# Split-atom model and enlarged displacement parameter: off-centre Ti in cubic BaTiO₃

## Model and result

Let Ti occupy, with weight 1/8 each, the eight sites $(\pm\delta,\pm\delta,\pm\delta)$ about the centre of the cubic cell. Each site carries the same isotropic Gaussian displacement of variance $U>0$ along any direction. The scattering vector is $\mathbf q=2\pi\mathbf H$. The site factor $T(\mathbf q)$ is the Fourier transform of the probability density of the Ti position, with $T(0)=1$.

For reflections $h00$, with $q=2\pi h/a$, the eight sites project onto two half atoms at $\pm\delta$:

$$T(q)=\cos(q\delta)\,e^{-q^2U/2}.$$

1. Through order $q^2$ this equals the factor of one Gaussian atom with $U_{\rm eff}=U+\delta^2$. The leading difference in $\ln T$ is the term of the fourth cumulant, $\kappa_4=-2\delta^4$.
2. The density projected on the cube axis is bimodal if and only if $\delta>\sqrt U$.
3. Let $T_1=T(q_1)$, $T_2=T(2q_1)$, $R=T_2/T_1^4$ and $\varphi=q_1\delta$. If $0<\varphi<\pi/2$ and $0<R<1$, then

$$\tan\varphi=(1-R)^{1/4},\qquad \delta=\frac{\varphi}{q_1},\qquad U=\frac{2}{q_1^2}\ln\frac{\cos\varphi}{T_1}.$$

A single Gaussian atom gives $R=1$.

## Problem

The readings below are made for the exercise. They represent Ti-site factors from neutron data after the Ba and O contributions have been subtracted and the scale and the Ti scattering length divided out. The cell edge is assumed to be $a=$ 4.0 Å, without error.

| Reflection | $T$ | Standard error |
|---|---:|---:|
| 400 | 0.712 | 0.004 |
| 800 | 0.137 | 0.004 |

The two errors are independent. Find $\delta$ and $U$ with their standard errors, and decide whether the projected density is bimodal. Take $0<q_1\delta<\pi/2$.

## Solution

Here $q_1=$ 6.28 Å⁻¹ and $R=$ 0.533. The inversion, with the error formulas proved below, gives

| Quantity | Value | Standard error |
|---|---:|---:|
| $\delta$ (Å) | 0.1099 | 0.0008 |
| $U$ (Å²) | 0.00402 | 0.00045 |
| $\delta^2-U$ (Å²) | 0.00807 | 0.00061 |

The distance of each site from the cell centre is $\sqrt3\,\delta=$ 0.190 Å. The difference $\delta^2-U$ is positive by 13 standard errors, so the inferred density is bimodal.

The step from $\delta^2>U$ to a bimodal density is illustrated by the projected density $p(x)$, normalized to unit area and plotted for the inferred $\delta=$ 0.1099 Å and $U=$ 0.00402 Å². It has two maxima and a minimum at the cell centre, whereas a single Gaussian atom of the same variance $U+\delta^2$ has its maximum there.

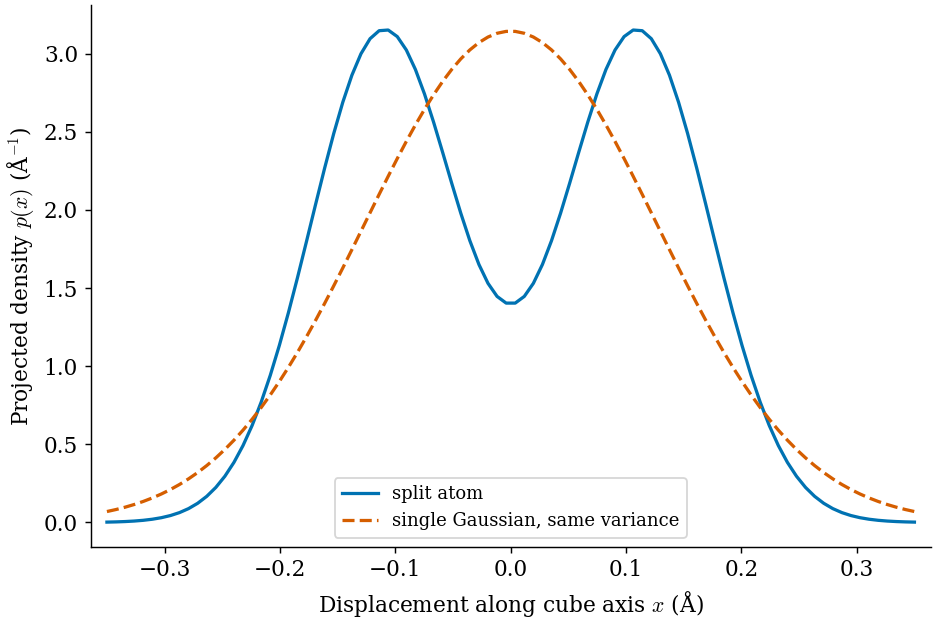

The equivalent single-atom parameter is $U_{\rm eff}=$ 0.01610 Å², and $\kappa_4=$ −2.92 × 10⁻⁴ Å⁴. One Gaussian atom fitted to each reflection separately, $U_{\rm app}=-2\ln T/q^2$, would need 0.01721 Å² at 400 and 0.02518 Å² at 800. The ratio $R$ lies 24 standard errors below the single-Gaussian value 1.

## Proofs

**Site factor.** Averaging $e^{i\mathbf q\cdot\mathbf r}$ over the eight sites gives $\cos(q_x\delta)\cos(q_y\delta)\cos(q_z\delta)$. The Gaussian displacement multiplies this by $e^{-|\mathbf q|^2U/2}$. Setting $q_y=q_z=0$ gives the stated $T(q)$.

**Cumulants.** Since $\ln\cos z=-z^2/2-z^4/12+O(z^6)$,

$$\ln T=-\tfrac12q^2(U+\delta^2)-\tfrac1{12}q^4\delta^4+O(q^6).$$

The cumulant expansion of a symmetric density is $\ln T=-\kappa_2q^2/2+\kappa_4q^4/24+O(q^6)$. Comparison gives $\kappa_2=U+\delta^2$ and $\kappa_4=-2\delta^4$. It also gives $U_{\rm app}=U+\delta^2+q^2\delta^4/6+O(q^4)$.

**Bimodality.** The projected density is

$$p(x)\propto e^{-x^2/2U}\cosh(x\delta/U).$$

Its stationary points satisfy $x=\delta\tanh(x\delta/U)$. For $x>0$ the right side is bounded and strictly concave, and its slope at the origin is $\delta^2/U$. A positive solution therefore exists if and only if $\delta^2>U$, and it is then unique. In that case $p''(0)/p(0)=(\delta^2-U)/U^2>0$, so the centre is a minimum between two symmetric maxima. Otherwise the centre is the single maximum.

**Inversion.** The Gaussian factors cancel in $R$, because the exponent at $2q_1$ is four times that at $q_1$. With $t=\tan\varphi$ and $1/\cos^2\varphi=1+t^2$,

$$R=\frac{\cos2\varphi}{\cos^4\varphi}=2(1+t^2)-(1+t^2)^2=1-t^4.$$

On $0<\varphi<\pi/2$ the positive fourth root fixes $\varphi$. The expression for $T_1$ then fixes $U$.

**Errors.** Let $\varepsilon_i=dT_i/T_i$. From $4t^3\,dt=-dR$, $dt=(1+t^2)\,d\varphi$ and $dR=R(\varepsilon_2-4\varepsilon_1)$,

$$d\delta=\frac{g}{q_1}(4\varepsilon_1-\varepsilon_2),\qquad g=\frac{1-t^2}{4t^3}.$$

Differentiating $q_1^2U/2=\ln\cos\varphi-\ln T_1$ gives

$$dU=-\frac{2}{q_1^2}(t\,d\varphi+\varepsilon_1)=\frac{2}{q_1^2t^2}\left[\frac{1-t^2}{4}\varepsilon_2-\varepsilon_1\right].$$

Hence

$$d(\delta^2-U)=\frac{2}{q_1^2}\left\{[4g(\varphi+t)+1]\varepsilon_1-g(\varphi+t)\varepsilon_2\right\}.$$

To first order, the variance of each quantity is the sum of the squared coefficients times the variances of $\varepsilon_1$ and $\varepsilon_2$. The same rule applied to $dR$ gives the standard error of $R$.

As $t\to0$ at fixed relative errors, the coefficients in $d\delta$ grow as $t^{-3}$ and those in $dU$ as $t^{-2}$. Their combination stays finite:

$$dU_{\rm eff}\to\frac{2}{q_1^2}\left(\frac{\varepsilon_2}{12}-\frac{4\varepsilon_1}{3}\right).$$

In this limit the first-order standard errors of $\delta$ and $U$ diverge, while that of $U+\delta^2$ stays finite.